# Reading the zero-point parameter of a spin-mapping run

A spin-mapping run replaces a quantum two-level system by classical variables, and one number, the zero-point parameter $\gamma$, fixes the size of those variables. This page recovers $\gamma$ from the output of a run on an asymmetric spin-boson model, together with the bias, the site coupling and the reorganisation energy. The Stratonovich-Weyl kernel then supplies the value of $\gamma$ against which the result is tested.

## Model and conventions

The model system is an electron trap with two sites in a gate oxide, coupled to harmonic nuclear modes. With mass-weighted coordinates $q_j$ and momenta $p_j$,

$$
\hat H=\sum_j\tfrac12\left(p_j^2+\omega_j^2q_j^2\right)+(\varepsilon+u)\,\sigma_z+\Delta\,\sigma_x,\qquad u=\sum_j c_jq_j .
$$

Site 1 has $\sigma_z=+1$ and site 2 has $\sigma_z=-1$, so the site energies at $u=0$ differ by $2\varepsilon$. Exchanging the site labels reverses the signs of $\varepsilon$ and all $c_j$. Reversing the sign of one basis state reverses $\Delta$. Both $\varepsilon$ and $\Delta$ are therefore taken positive.

At $\Delta=0$ the minima of the two site potentials lie at $q_j=\mp c_j/\omega_j^2$, a distance $2|c_j|/\omega_j^2$ apart. The reorganisation energy is

$$
\lambda=\sum_j\tfrac12\,\omega_j^2\left(\frac{2c_j}{\omega_j^2}\right)^2=2\sum_j\frac{c_j^2}{\omega_j^2}.
$$

For $N$ electronic states the mapping uses dimensionless pairs $X_n,P_n$ and the kernel

$$
\hat w_{nm}=\tfrac12(X_n+iP_n)(X_m-iP_m)-\tfrac{\gamma}{2}\,\delta_{nm}.
$$

An operator $\hat A$ has the symbol $A(X,P)=\mathrm{tr}[\hat A\hat w]$. The unit operator must have the symbol 1, so that the bath energy is counted once. This fixes the radius of the sphere on which the variables live:

$$
R^2\equiv\sum_n(X_n^2+P_n^2)=2+N\gamma .
$$

For $N=2$ the symbols of the Pauli matrices form a vector $\mathbf S=r\,\mathbf n$, where $\mathbf n$ is a unit vector and

$$
r=\frac{R^2}{2}=1+\gamma .
$$

Angle brackets $\langle\cdot\rangle$ denote an average over uniformly distributed $\mathbf n$ and, where the bath is sampled, over the bath as well.

## The record

The values below are made for this exercise and rounded as run output is. The value of $\gamma$ is missing from the record. The bath temperature is 300 K.

| Reading | Value | Standard uncertainty |
|---|---|---|
| $\tau$, first full recurrence time of $K(t)$, bath clamped at $q_j=0$ | 80.9 fs | 0.4 fs |
| $K_{\min}$, minimum of $K(t)$, bath clamped | 0.48 | 0.01 |
| $s_1$, root mean square of the electronic energy, bath clamped | 25.6 meV | 0.2 meV |
| $s_2$, the same with a thermal bath | 41.1 meV | 0.3 meV |

Here $K(t)=\langle S_z(0)S_z(t)\rangle/\langle S_z^2\rangle$ is the normalised population correlation. The electronic energy is the symbol $(\varepsilon+u)S_z+\Delta S_x$. For $s_2$ the modes are drawn from the classical Boltzmann distribution of the uncoupled bath, independently of $\mathbf n$. The four errors are taken as independent, and the listed uncertainties include rounding.

## What each reading measures

**The clock.** Hamilton's equations $\hbar\dot X_n=\partial H/\partial P_n$, $\hbar\dot P_n=-\partial H/\partial X_n$ make $X_n+iP_n$ obey the Schrödinger equation at the current nuclear positions. The vector $\mathbf S$ therefore precesses:

$$
\hbar\,\dot{\mathbf S}=2\,\mathbf B\times\mathbf S,\qquad \mathbf B=(\Delta,\,0,\,\varepsilon+u).
$$

With the bath clamped, $\mathbf B$ is constant and has length $E=\sqrt{\varepsilon^2+\Delta^2}$. Its angle to the $z$ axis is $\chi$, with $\cos\chi=\varepsilon/E$. The precession frequency is $2E/\hbar$, which contains no $r$.

Uniform sampling gives $\langle n_in_j\rangle=\delta_{ij}/3$. The correlation function is then the $zz$ element of the rotation matrix:

$$
K(t)=\cos^2\chi+\sin^2\chi\,\cos\frac{2Et}{\hbar}.
$$

Its first full recurrence and its minimum are

$$
\tau=\frac{\pi\hbar}{E},\qquad K_{\min}=\cos2\chi=\frac{\varepsilon^2-\Delta^2}{E^2}.
$$

The factor $r^2/3$ has cancelled in the normalisation. These two readings fix $\varepsilon$ and $\Delta$ but leave $\gamma$ free.

**The scale.** The electronic energy is $r\,\mathbf n\cdot\mathbf B$. Its average over the sphere vanishes, and its mean square at fixed $\mathbf B$ is $r^2B^2/3$. Hence

$$
s_1=\frac{rE}{\sqrt3}.
$$

This reading carries $r$, and the clock supplies the $E$ needed to extract it.

**The bath.** In the classical thermal distribution $\langle q_iq_j\rangle=\delta_{ij}k_BT/\omega_j^2$, so $\langle u\rangle=0$ and $\langle u^2\rangle=\lambda k_BT/2$. The mean square of $B$ rises accordingly:

$$
s_2^2=\frac{r^2}{3}\left(E^2+\frac{\lambda k_BT}{2}\right).
$$

The ratio $s_2/s_1$ is free of $r$ and yields $\lambda$ once $E$ is known.

## Inversion

The four relations solve in closed form:

$$
E=\frac{\pi\hbar}{\tau},\qquad
\varepsilon=E\sqrt{\frac{1+K_{\min}}2},\qquad
\Delta=E\sqrt{\frac{1-K_{\min}}2},
$$

$$
\gamma=\frac{\sqrt3\,s_1\tau}{\pi\hbar}-1,\qquad
\lambda=\frac{2E^2}{k_BT}\left(\frac{s_2^2}{s_1^2}-1\right).
$$

The record gives $E=$ 25.56 meV and $r=$ 1.735. The parameters follow, with uncertainties from the next section:

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $\varepsilon$ | 21.99 meV | 0.13 meV |
| $\Delta$ | 13.03 meV | 0.14 meV |
| $\gamma$ | 0.735 | 0.016 |
| $\lambda$ | 79.7 meV | 2.9 meV |

## How the errors carry through

To first order, small data errors produce parameter errors through the differentials of the inversion formulas. Write $\eta_\tau=\sigma_\tau/\tau$, $\eta_1=\sigma_{s_1}/s_1$ and $\eta_2=\sigma_{s_2}/s_2$ for the relative uncertainties.

**Zero-point parameter.** Since $r\propto s_1\tau$,

$$
\frac{dr}{r}=\frac{ds_1}{s_1}+\frac{d\tau}{\tau},\qquad
\sigma_\gamma=\sigma_r=r\sqrt{\eta_1^2+\eta_\tau^2}.
$$

The error of $K_{\min}$ does not enter.

**Bias and coupling.** Differentiating at fixed $\tau$ gives $\partial\varepsilon/\partial K_{\min}=E^2/(4\varepsilon)$ and $\partial\Delta/\partial K_{\min}=-E^2/(4\Delta)$. An error in $\tau$ rescales both energies by the same factor. Together,

$$
\sigma_\varepsilon^2=\varepsilon^2\eta_\tau^2+\left(\frac{E^2\sigma_K}{4\varepsilon}\right)^2,\qquad
\sigma_\Delta^2=\Delta^2\eta_\tau^2+\left(\frac{E^2\sigma_K}{4\Delta}\right)^2,
$$

$$
\mathrm{cov}(\varepsilon,\Delta)=\varepsilon\Delta\,\eta_\tau^2-\frac{E^4\sigma_K^2}{16\,\varepsilon\Delta}.
$$

The clock error moves $\varepsilon$ and $\Delta$ together, and the error of the minimum moves them apart. For this record the correlation coefficient is −0.12.

**Reorganisation energy.** The logarithmic differential is

$$
\frac{d\lambda}{\lambda}=-2\,\frac{d\tau}{\tau}+A\left(\frac{ds_2}{s_2}-\frac{ds_1}{s_1}\right),\qquad
A=\frac{2s_2^2}{s_2^2-s_1^2},
$$

and therefore

$$
\sigma_\lambda=\lambda\sqrt{4\eta_\tau^2+A^2(\eta_1^2+\eta_2^2)}.
$$

The factor $A$ exceeds 2 for every $\lambda>0$ and grows without bound as $s_2\to s_1$. A weakly coupled bath is thus read from a small difference of two energy spreads. Here $A=$ 3.27.

**Shared errors.** Both $\gamma$ and $\lambda$ use $s_1$ and $\tau$. Multiplying their differentials and averaging gives

$$
\mathrm{cov}(\gamma,\lambda)=-r\lambda\left(2\eta_\tau^2+A\,\eta_1^2\right).
$$

The correlation coefficient is −0.74. A reading of $s_1$ that is too high raises $\gamma$ and lowers $\lambda$.

## The value set by the kernel

The inferred $\gamma$ can now be compared with theory. The requirement is that phase-space averages reproduce quantum traces. For kernels with parameters $\gamma_s$ and $\gamma_{\bar s}$ and radii $R_s$ and $R_{\bar s}$, it reads

$$
N\langle A_sB_{\bar s}\rangle=\mathrm{tr}[\hat A\hat B]\quad\text{for all }\hat A,\hat B .
$$

**Step 1: separate the trace.** Let $\hat\rho=|c\rangle\langle c|$ with $c_n=(X_n+iP_n)/R$, so that $\hat w=\tfrac12R^2\hat\rho-\tfrac12\gamma$. Split $\hat A=\hat A_0+(\mathrm{tr}\hat A/N)\,\hat 1$ with $\hat A_0$ traceless. Because $\mathrm{tr}\,\hat w=1$,

$$
A_s=\frac{R_s^2}{2}\,\mathrm{tr}[\hat A_0\hat\rho]+\frac{\mathrm{tr}\hat A}{N}.
$$

**Step 2: average two projectors.** The uniform average of $\hat\rho\otimes\hat\rho$ commutes with every $\hat U\otimes\hat U$ and acts within the symmetric subspace. That subspace is irreducible under these unitaries and has dimension $N(N+1)/2$. By Schur's lemma the average is proportional to the projector onto it, $\tfrac12(\hat 1+\hat F)$, where $\hat F$ swaps the two factors. Unit trace fixes the prefactor:

$$
\langle\hat\rho\otimes\hat\rho\rangle=\frac{\hat 1+\hat F}{N(N+1)} .
$$

With $\mathrm{tr}[(\hat A_0\otimes\hat B_0)\hat F]=\mathrm{tr}[\hat A_0\hat B_0]$ this yields

$$
\langle\mathrm{tr}[\hat A_0\hat\rho]\,\mathrm{tr}[\hat B_0\hat\rho]\rangle=\frac{\mathrm{tr}[\hat A_0\hat B_0]}{N(N+1)} .
$$

**Step 3: match.** Terms linear in $\hat A_0$ or $\hat B_0$ average to zero, because $\langle\hat\rho\rangle=\hat 1/N$. The remaining terms are

$$
N\langle A_sB_{\bar s}\rangle=\frac{R_s^2R_{\bar s}^2}{4(N+1)}\,\mathrm{tr}[\hat A_0\hat B_0]+\frac{\mathrm{tr}\hat A\;\mathrm{tr}\hat B}{N}.
$$

This equals $\mathrm{tr}[\hat A\hat B]$ for all operators when

$$
R_s^2R_{\bar s}^2=(2+N\gamma_s)(2+N\gamma_{\bar s})=4(N+1).
$$

The choice $\gamma_Q=0$ has the dual partner $\gamma_P=2$. The self-dual choice, called W, has

$$
R_W^2=2\sqrt{N+1},\qquad \gamma_W=\frac2N\left(\sqrt{N+1}-1\right).
$$

**The Casimir reading.** Let $\hat T_a$ be the traceless Hermitian generators of SU($N$) with $\mathrm{tr}[\hat T_a\hat T_b]=\delta_{ab}/2$. Their completeness relation gives $\sum_a\hat T_a^2=\frac{N^2-1}{2N}\hat 1$ and, for a normalised state, $\sum_a\langle c|\hat T_a|c\rangle^2=\frac{N-1}{2N}$. The squared symbols therefore sum to $\frac{R^4}{4}\frac{N-1}{2N}$. Setting this equal to the Casimir value gives $R^4=4(N+1)$, the self-dual sphere again. For $N=2$ it says $S_x^2+S_y^2+S_z^2=r^2=3$, which is the eigenvalue of $\sigma_x^2+\sigma_y^2+\sigma_z^2$.

## Which parameter did the run use?

A further candidate comes from triangular population windows. In terms of the actions $e_n=(X_n^2+P_n^2)/2$, the window of site 1 is the triangle $e_1\ge1$, $e_2\ge0$, $e_1+e_2\le2$. Its corners are $(1,0)$, $(2,0)$ and $(1,1)$, so its centroid is $(4/3,\,1/3)$. In the kernel, site populations 1 and 0 correspond to $e_1=1+\gamma/2$ and $e_2=\gamma/2$. The centroid therefore assigns $\gamma/2=1/3$, while the self-dual kernel has $\gamma_W/2=$ 0.366.

| Candidate | $\gamma$ | (inferred $\gamma$ − candidate)$/\sigma_\gamma$ |
|---|---|---|
| Q | 0 | 45.8 |
| Window centroid | 2/3 | 4.2 |
| W, self-dual | 0.732 | 0.2 |
| P | 2 | -78.9 |

The inferred value agrees with $\gamma_W$ within one standard uncertainty. It differs from the window centroid by more than four. Among these candidates, the record selects the self-dual kernel.

## What the parameter does to the nuclei

When the bath is released, each mode obeys

$$
\ddot q_j=-\omega_j^2q_j-c_jS_z .
$$

The precession law contains no $r$ at given nuclear positions, but the electronic force $-c_jS_z$ is proportional to it. The zero-point parameter thus enters the coupled motion through the back-reaction on the nuclei.

Let the electron start on site 1, whose projector has the symbol $(1+\bar r\,n_z)/2$ when a kernel of size $\bar r$ is used for the preparation. Weighting the sphere by twice this symbol gives the initial moments

$$
\langle -c_jS_z\rangle_1=-c_j\,\frac{r\bar r}{3},\qquad
\langle c_j^2S_z^2\rangle_1=c_j^2\,\frac{r^2}{3}.
$$

The quantum values are $-c_j$ and $c_j^2$, since $\sigma_z=1$ on site 1 and $\sigma_z^2=1$. Every dual pair has $r\bar r=3$ and reproduces the mean. The mean square requires $r^2=3$ as well, which singles out the self-dual kernel. Dynamics with $\gamma_Q$ gives one third of the quantum mean square, and dynamics with $\gamma_P$ gives three times that value.

The record measures this factor directly:

$$
\frac{r^2}{3}=\frac{s_1^2}{E^2} .
$$

Its value is 1.003 with standard uncertainty 0.019.

## Using the kernel value as an input

Once $\gamma=\gamma_W$ is adopted, $r^2/3=1$ and $\lambda$ no longer needs $s_1$:

$$
\lambda=\frac{2}{k_BT}\left(s_2^2-E^2\right),\qquad
\sigma_\lambda=\frac{4}{k_BT}\sqrt{s_2^4\eta_2^2+E^4\eta_\tau^2}.
$$

This gives $\lambda=$ 80.1 meV with standard uncertainty 2.0 meV. The uncertainty is smaller than in the four-parameter inversion, because the error of $s_1$ has dropped out.

## Planning a run that separates the candidates

With the bath clamped, the electronic energy is $rE$ times the component of $\mathbf n$ along $\mathbf B$. That component, $x$, is uniform on $[-1,1]$, so $\langle x^2\rangle=1/3$ and $\langle x^4\rangle=1/5$. For $M$ independent trajectories the relative standard error of the estimated mean square is

$$
\frac{1}{\sqrt M}\,\frac{\sqrt{1/5-1/9}}{1/3}=\frac{2}{\sqrt{5M}} .
$$

The square root halves a small relative error, so $s_1$ has the relative standard error $1/\sqrt{5M}$ to leading order in $1/\sqrt M$.

Suppose the run uses $\gamma_W$ and the error of $\tau$ is set to zero. The window centroid then lies at a relative distance $d=(\gamma_W-2/3)/(1+\gamma_W)$ in $r$. Separating the two by more than three standard errors requires $3/\sqrt{5M}<d$, or

$$
M>\frac{9}{5d^2}.
$$

The right-hand side is 1263 trajectories. An error in $\tau$ adds in quadrature, so the general condition is $3\sqrt{1/(5M)+\eta_\tau^2}<d$. If $3\eta_\tau\ge d$, no number of trajectories satisfies it, and the clock reading must be improved first.

The plot below shows the separation $d/\sqrt{1/(5M)+\eta_\tau^2}$ between $\gamma_W$ and the window centroid, in standard errors, for $\tau=$ 80.9 fs and three clock uncertainties $\sigma_\tau$. With the recorded uncertainty of 0.4 fs, the curve crosses the required three standard errors at 1494 trajectories. With 1.6 fs it levels off below that line, so further trajectories cannot separate the candidates.

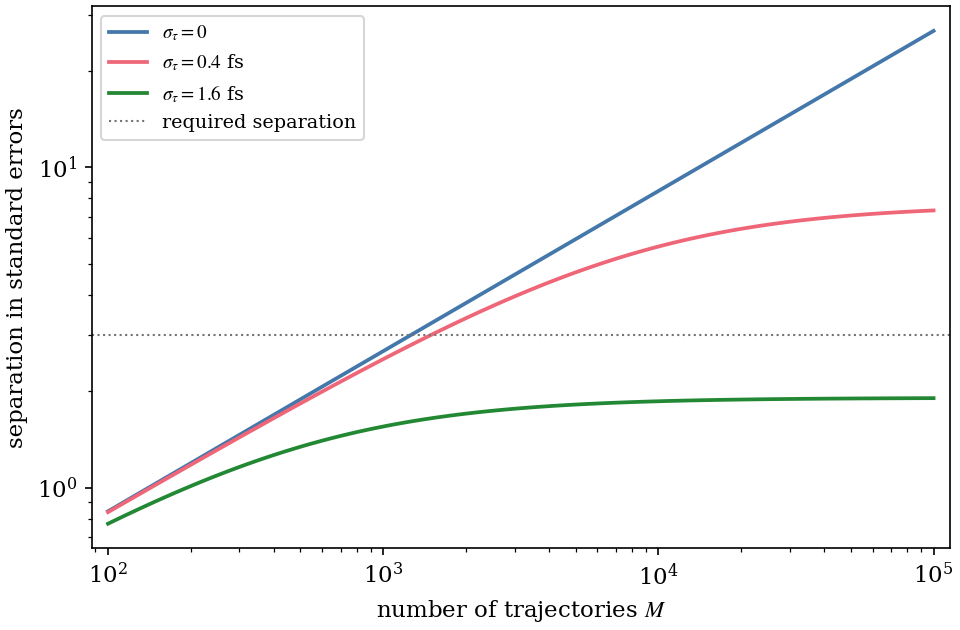

